# Swelling-induced waviness of a resist line clamped at its foot

## The problem

**Lecturer:** Three long, straight lines of a resist based on poly(hydroxystyrene) (PHS) stand on a rigid substrate, immersed in aqueous tetramethylammonium hydroxide (TMAH). Each has a rectangular cross-section of width $W$ = 20 nm. Their heights $H$ are 120 nm (line A), 100 nm (line B) and 80 nm (line C).

We treat the swollen resist as a model material with three assumed parameters: Young's modulus $E$ = 200 MPa, Poisson's ratio $\nu$ = 0.35 and free swelling strain $\varepsilon$ = 0.05. Here $\varepsilon$ is the relative elongation, equal in all directions, that an unattached piece would undergo by taking up developer. The substrate does not swell, so $\varepsilon$ is also the mismatch between line and substrate. There are four tasks.

1. Find the stress in a line that stays straight.
2. With a sideways deflection proportional to $z^2\cos kx$, where $x$ runs along the line and $z$ is the height above the foot, derive an upper bound on the mismatch at which the line buckles into a wave. Find the predicted wavelength.
3. Evaluate both for the three lines, and say what the bound decides.
4. Solve the buckling problem without a trial shape, and settle the remaining cases.

**Student:** Those data don't define a mechanical problem yet. Does the liquid push on the line? Does the swelling change when the line bends?

**Lecturer:** We fix that with the following premises, and all our results belong to the model that they define.

- The line is infinitely long. It occupies $0\le z\le H$ and $-W/2\le y\le W/2$.
- The resist is isotropic and linearly elastic. Strains are treated as small, so $W$ and $H$ stand for the dimensions both before and after swelling.
- The swelling is uniform, and $\varepsilon$, $E$ and $\nu$ stay fixed during a deflection.
- The line is a thin Kirchhoff plate of thickness $W$: normals to its mid-plane $y=0$ stay straight and normal, and $\sigma_{yy}=0$.
- The foot is clamped. The substrate fixes the position and slope of the mid-plane at $z=0$ and leaves the plate's thickness free to change. The top edge is free.
- The liquid presses equally on all exposed faces, and stresses are counted from that pressure, with tension positive. There is no meniscus and no force from neighbouring lines.

## 1. The straight line

**Student:** The substrate holds the foot. Why can't the upper part simply grow longer and get rid of the stress?

**Lecturer:** Suppose a fibre at height $z$ had a nonzero mean strain along $x$. Its displacement relative to the foot would grow in proportion to $x$, and the shear between them would grow without limit. In an infinite line with finite energy per unit length, the straight state therefore has total strain $e_{xx}=0$ at every height. The free top and faces allow $\sigma_{zz}=\sigma_{yy}=0$. Hooke's law with the swelling strain added then reads

$$e_{xx}=\frac{\sigma_{xx}}{E}+\varepsilon=0,\qquad \sigma_{xx}=-E\varepsilon .$$

The compressive force per unit height of the plate is

$$N=-\sigma_{xx}W=E\varepsilon W. \tag{1}$$

**Student:** I expected $E\varepsilon/(1-\nu)$ for the size of the stress, as in a film on a substrate.

**Lecturer:** That follows from imposing both $e_{xx}=0$ and $e_{yy}=0$. Our line is free to widen, and it takes up $e_{yy}=e_{zz}=(1+\nu)\varepsilon$. Its stress is uniaxial, with magnitude

$E\varepsilon$ = 200 MPa × 0.05 = 10 MPa,

and the load is

$N$ = 10 MPa × 20 nm = 0.200 N/m.

## 2. The bound and the wavelength

**Student:** The straight state is in equilibrium and nothing pushes it sideways. Why should it move?

**Lecturer:** It is unstable if some small deflection lowers its energy, so we need the energy to second order in the deflection. Let $u(x,z)$ be the displacement of the mid-plane along $y$, with subscripts on $u$ denoting partial derivatives. Bending adds the strains $-y\,u_{xx}$ along the line and $-y\,u_{zz}$ up the line, and the tensor shear strain $-y\,u_{xz}$. In plane stress their energy per unit volume is

$$\frac{E\,y^2}{2(1-\nu^2)}\left[u_{xx}^2+u_{zz}^2+2\nu\,u_{xx}u_{zz}+2(1-\nu)\,u_{xz}^2\right].$$

The integral of $y^2$ across the width is $W^3/12$, which gives the bending stiffness

$$D=\frac{EW^3}{12(1-\nu^2)}. \tag{2}$$

The cross term between the uniform stress and the bending strain is odd in $y$ and integrates to zero.

**Student:** So far bending just costs energy. Where is the gain?

**Lecturer:** A wavy fibre is longer than a straight one between the same end points. An element $dx$ acquires the length $\sqrt{1+u_x^2}\,dx$, which is an extra strain $u_x^2/2$ to second order. This strain relieves the compression and changes the energy per unit area of the plate by $-Nu_x^2/2$. The total change per unit length of line is

$$U=\int_0^H\left\langle \frac D2\left[u_{xx}^2+u_{zz}^2+2\nu\,u_{xx}u_{zz}+2(1-\nu)\,u_{xz}^2\right]-\frac N2\,u_x^2\right\rangle dz, \tag{3}$$

where the angle brackets denote the average along $x$.

**Student:** You have left out additional displacements within the plane of the plate.

**Lecturer:** Their first-order contribution vanishes because the straight state is in equilibrium. At second order they add a non-negative elastic energy that does not couple to $u$, so the search for the first instability can set them to zero.

The coefficients in (3) do not depend on $x$, and products of waves with different wavenumbers average to zero. We can therefore examine one wavenumber at a time. Write

$$u=f(s)\cos kx,\qquad s=\frac zH,\qquad q=kH,\qquad K=\frac{NH^2}{D}.$$

The quantities $s$, $q$ and $K$ are dimensionless, and primes will denote derivatives with respect to $s$. The clamp requires $f(0)=f'(0)=0$. Since $\cos^2kx$ and $\sin^2kx$ both average to $1/2$, equation (3) becomes

$$U=\frac{D}{4H^3}\left(B[f]-Kq^2\int_0^1 f^2\,ds\right), \tag{4}$$

with

$$B[f]=\int_0^1\left[f''^2+q^4f^2-2\nu q^2ff''+2(1-\nu)q^2f'^2\right]ds .$$

By (1) and (2), the load parameter $K$ measures the mismatch:

$$\varepsilon=\left(\frac WH\right)^2\frac{K}{12(1-\nu^2)}. \tag{5}$$

**Student:** One term in $B$ has a minus sign. Could the line buckle without any swelling?

**Lecturer:** No. The integrand can be rearranged as

$$(f''-\nu q^2f)^2+(1-\nu^2)q^4f^2+2(1-\nu)q^2f'^2,$$

and for our $\nu$ each term is non-negative. A given shape lowers the energy when $K$ exceeds the positive quotient $B[f]/(q^2\int_0^1f^2ds)$. The threshold of the line is the smallest such quotient,

$$K_c=\min_{q,\,f}\ \frac{B[f]}{q^2\int_0^1f^2\,ds}, \tag{6}$$

taken over all $q>0$ and all shapes that satisfy the clamp conditions. We call the corresponding mismatch $\varepsilon_c$. Any one shape gives a quotient at least as large as the minimum, and that is the Ritz upper bound.

**Student:** Then why $z^2$? I see no reason for the line to take that shape.

**Lecturer:** The bound holds whether or not it does. The trial shape has to meet the two clamp conditions, and $s^2$ is the lowest whole power that meets them. Put $f=u_0s^2$, where $u_0$ is the amplitude at the top. The four integrals are

$$\int_0^1f''^2ds=4u_0^2,\qquad \int_0^1f^2ds=\frac{u_0^2}{5},$$

$$\int_0^1ff''ds=\frac{2u_0^2}{3},\qquad \int_0^1f'^2ds=\frac{4u_0^2}{3}.$$

They give

$$B=u_0^2\left[4+\frac{q^4}{5}-\frac43\nu q^2+\frac83(1-\nu)q^2\right].$$

Dividing by $q^2u_0^2/5$ removes the amplitude and leaves the quotient

$$\hat K(q)=\frac{20}{q^2}+q^2+\frac{40}{3}-20\nu . \tag{7}$$

In these terms the energy change is $U=Du_0^2q^2(\hat K-K)/(20H^3)$.

**Student:** For a compressed column, the longest wave buckles first. Why doesn't that happen here?

**Lecturer:** Because of the term $20/q^2$. The clamp forces the plate to curve in the vertical direction, at a cost that is independent of $q$, while the energy released is proportional to $q^2$. Long waves release too little to pay that cost. Short waves pay for curvature along the line, at a cost that grows as $q^4$ and produces the term $q^2$ in (7). The constant comes from twisting and from the Poisson coupling of the two curvatures.

The best compromise follows from

$$\frac{d\hat K}{dq}=-\frac{40}{q^3}+2q=0,\qquad q_R=20^{1/4}.$$

The second derivative is positive for all $q>0$, so this is the minimum. There the first two terms of (7) each equal $2\sqrt5$, and

$$K_R=\frac{40}{3}+4\sqrt5-20\nu .$$

Inserting this in (5), and using $\lambda=2\pi/k$ for the wavelength, we obtain

$$\boxed{\ \varepsilon_c\le\varepsilon_R=\left(\frac WH\right)^2\frac{\frac{40}{3}+4\sqrt5-20\nu}{12(1-\nu^2)},\qquad \lambda_R=\frac{2\pi H}{20^{1/4}}\ } \tag{8}$$

The constant $\frac{40}{3}+4\sqrt5$ equals 22.3, and the predicted wavelength is 2.97 times the height.

**Student:** The modulus has disappeared. Surely a stiffer resist is harder to buckle.

**Lecturer:** It takes a larger force to buckle it, since $D$ is proportional to $E$. But the same swelling also generates a larger force, since $N$ is proportional to $E$ too. At fixed $\varepsilon$ and $\nu$ the modulus cancels from $K=NH^2/D$. The width does not cancel, because the stiffness grows as $W^3$ and the load as $W$. That is the origin of the factor $W^2$ in (8).

## 3. The three lines

**Lecturer:** With the assumed Poisson's ratio, $K_R$ = 15.28 and $12(1-\nu^2)$ = 10.53. The bending stiffness, common to all three lines, is

$D$ = 200 MPa × (20 nm)³ / 10.53 = 1.52 × 10⁻¹⁶ J.

For line A the trial wave starts to lower the energy at the load

$N_R=K_RD/H^2$ = 15.28 × 1.52 × 10⁻¹⁶ J / (120 nm)² = 0.161 N/m,

where we used 1 J/m² = 1 N/m. By (1), the corresponding mismatch is

$\varepsilon_R=N_R/(EW)$ = 0.161 N/m / (200 MPa × 20 nm) = 0.0403.

The predicted wavelength is

$\lambda_R$ = 2.97 × 120 nm = 357 nm.

Equation (8) gives the other two lines in the same way.

| Line | $H$ (nm) | $H/W$ | $\varepsilon_R$ | $\lambda_R$ (nm) |
|---|---|---|---|---|
| A | 120 | 6 | 0.0403 | 357 |
| B | 100 | 5 | 0.0580 | 297 |
| C | 80 | 4 | 0.0907 | 238 |

**Student:** The mismatch is 0.05. So A buckles, and B and C stay straight.

**Lecturer:** The first conclusion follows, since for A we have $\varepsilon>\varepsilon_R\ge\varepsilon_c$. For B and C we have shown that one family of shapes fails to lower the energy, and another shape might succeed. An upper bound on the threshold can prove instability, but it cannot prove stability.

Solving (8) for the height shows what it does decide. Every line of this width and material is unstable if it is taller than

$$H_R=W\sqrt{\frac{K_R}{12(1-\nu^2)\,\varepsilon}},$$

which is 20 nm × 5.39 = 108 nm.

**Student:** Line A is beyond its threshold. Is $\lambda_R$ still the one wavelength at which it is unstable?

**Lecturer:** No, $\lambda_R$ estimates the first wave to become unstable as the swelling rises. Beyond that point, every $q$ with $\hat K(q)<K$ lowers the energy. Set $M=K-\frac{40}{3}+20\nu$. By (7), the edges of this band satisfy $q^4-Mq^2+20=0$, so

$$q_\pm^2=\frac{M\pm\sqrt{M^2-80}}{2}.$$

Line A has $K$ = 19.0 and $M$ = 12.6. It is therefore unstable at least to all wavelengths between 230 nm and 553 nm. The energy (4) is quadratic in the amplitude, so it identifies the unstable waves without fixing the amplitude at which they stop growing.

## 4. The plate without a trial shape

**Student:** Then two of the three lines are undecided, and I don't know how far the bound lies above the threshold.

**Lecturer:** We settle both by carrying out the minimisation in (6). At the minimum, the bracket in (4) is stationary under any change $\delta f$ that respects the clamp. After integration by parts, half its variation is

$$\int_0^1\left[f''''-2q^2f''+(q^4-Kq^2)f\right]\delta f\,ds+\Big[(f''-\nu q^2f)\,\delta f'-\big(f'''-(2-\nu)q^2f'\big)\,\delta f\Big]_{s=1}.$$

The variation is arbitrary in the interior, and its value and slope are arbitrary at the top. Hence

$$f''''-2q^2f''+(q^4-Kq^2)f=0, \tag{9}$$

with the free-edge conditions

$$f''-\nu q^2f=0,\qquad f'''-(2-\nu)q^2f'=0\qquad\text{at } s=1. \tag{10}$$

**Student:** Your parabola violates the second of those: it gives $-2(2-\nu)q^2u_0$. Doesn't that spoil the bound?

**Lecturer:** The conditions (10) came out of the minimisation and were not imposed on the shapes competing in (6). The bound stands. The violation proves that the parabola is not the minimising shape, so $\varepsilon_c$ lies strictly below $\varepsilon_R$.

To solve (9), try $f\propto e^{rs}$. This gives $(r^2-q^2)^2=Kq^2$, with roots $r=\pm a$ and $r=\pm ib$, where

$$a^2=q\sqrt K+q^2,\qquad b^2=q\sqrt K-q^2 .$$

The solutions that satisfy the clamp conditions are

$$f=C_1(\cosh as-\cos bs)+C_2\left(\sinh as-\frac ab\sin bs\right).$$

Define

$$P=q\sqrt K+(1-\nu)q^2,\qquad Q=q\sqrt K-(1-\nu)q^2 .$$

Then $a^2-\nu q^2=b^2+(2-\nu)q^2=P$ and $b^2+\nu q^2=a^2-(2-\nu)q^2=Q$. The two conditions (10) become

$$C_1(P\cosh a+Q\cos b)+C_2\left(P\sinh a+\frac ab\,Q\sin b\right)=0,$$

$$C_1(aQ\sinh a-bP\sin b)+C_2\,a\,(Q\cosh a+P\cos b)=0 .$$

A nonzero deflection requires their determinant to vanish. We divide it by $a$ and use $\cosh^2a-\sinh^2a=1$ and $\cos^2b+\sin^2b=1$ to get

$$2PQ+(P^2+Q^2)\cosh a\cos b+\frac{b^2P^2-a^2Q^2}{ab}\,\sinh a\sin b=0. \tag{11}$$

**Student:** For $K<q^2$ your $b$ is imaginary. Have you lost those solutions?

**Lecturer:** They are included. The left side of (11) is even in $b$, so it remains real when $b$ is imaginary. For each $q$ we take the lowest root $K>0$, and then we minimise that root over $q$. For $\nu$ = 0.35 the numerical result is

$K_c$ = 12.13 at $q_c$ = 1.92,

and the wavelength at onset, $\lambda_c=2\pi H/q_c$, is 3.28 times the height.

**Student:** A numerical search can land on the wrong root. What checks that this is the lowest one?

**Lecturer:** Return to (6) with a combination of the six powers $s^2,\dots,s^7$. Minimising over their coefficients is a matrix eigenvalue problem that makes no use of (11). At $q_c$ its lowest eigenvalue is 12.13, in agreement with the root.

For our Poisson's ratio, the one-term bound thus lies 26 % above the threshold of the plate, and its wavelength is 9.4 % shorter than the plate's. The sign of the first difference was guaranteed by (6). The sign of the second had to be calculated, because (6) orders the values of the two minima and says nothing about their positions.

The minimisation over $q$ is shown in the figure, where the lowest root of (11) and the bound $\hat K(q)$ of (7) are plotted for $\nu$ = 0.35, with their minima at $q_c$ and $q_R$. The horizontal lines are the loads $K$ of the three resist lines at $\varepsilon$ = 0.05, and a wave lowers the energy wherever the load lies above the plate's curve. The load of line A crosses both curves, that of B crosses only the plate's, and that of C stays below both.

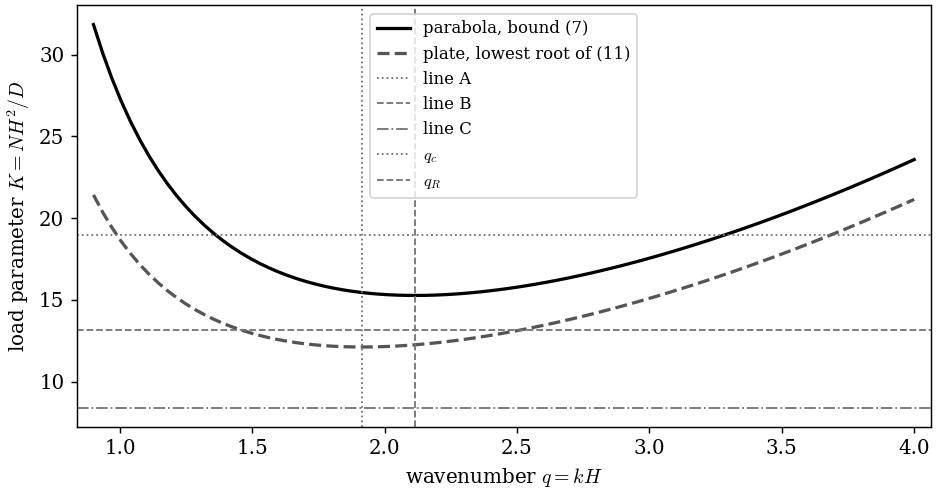

Putting $K_c$ into (5) gives the thresholds that we compare with $\varepsilon$ = 0.05.

| Line | $\varepsilon_R$ | $\varepsilon_c$ | $\lambda_c$ (nm) | Straight state |
|---|---|---|---|---|
| A | 0.0403 | 0.0320 | 394 | unstable |
| B | 0.0580 | 0.0461 | 328 | unstable |
| C | 0.0907 | 0.0720 | 262 | stable |

**Student:** So B buckles although its mismatch is below the Ritz value, because it lies between $\varepsilon_c$ and $\varepsilon_R$. What height separates the stable lines from the unstable ones?

**Lecturer:** Solve (5) for the height at $K=K_c$:

$$H_c=W\sqrt{\frac{K_c}{12(1-\nu^2)\,\varepsilon}} .$$

This is 20 nm × 4.80 = 96.0 nm, against 108 nm from the parabola. Within the model, lines A and B exceed $H_c$ and turn wavy in the developer, while line C is stable against small deflections. At fixed Poisson's ratio the critical aspect ratio $H_c/W$ varies as $\varepsilon^{-1/2}$, so a line of half the width and the same height reaches its threshold at one quarter of the mismatch.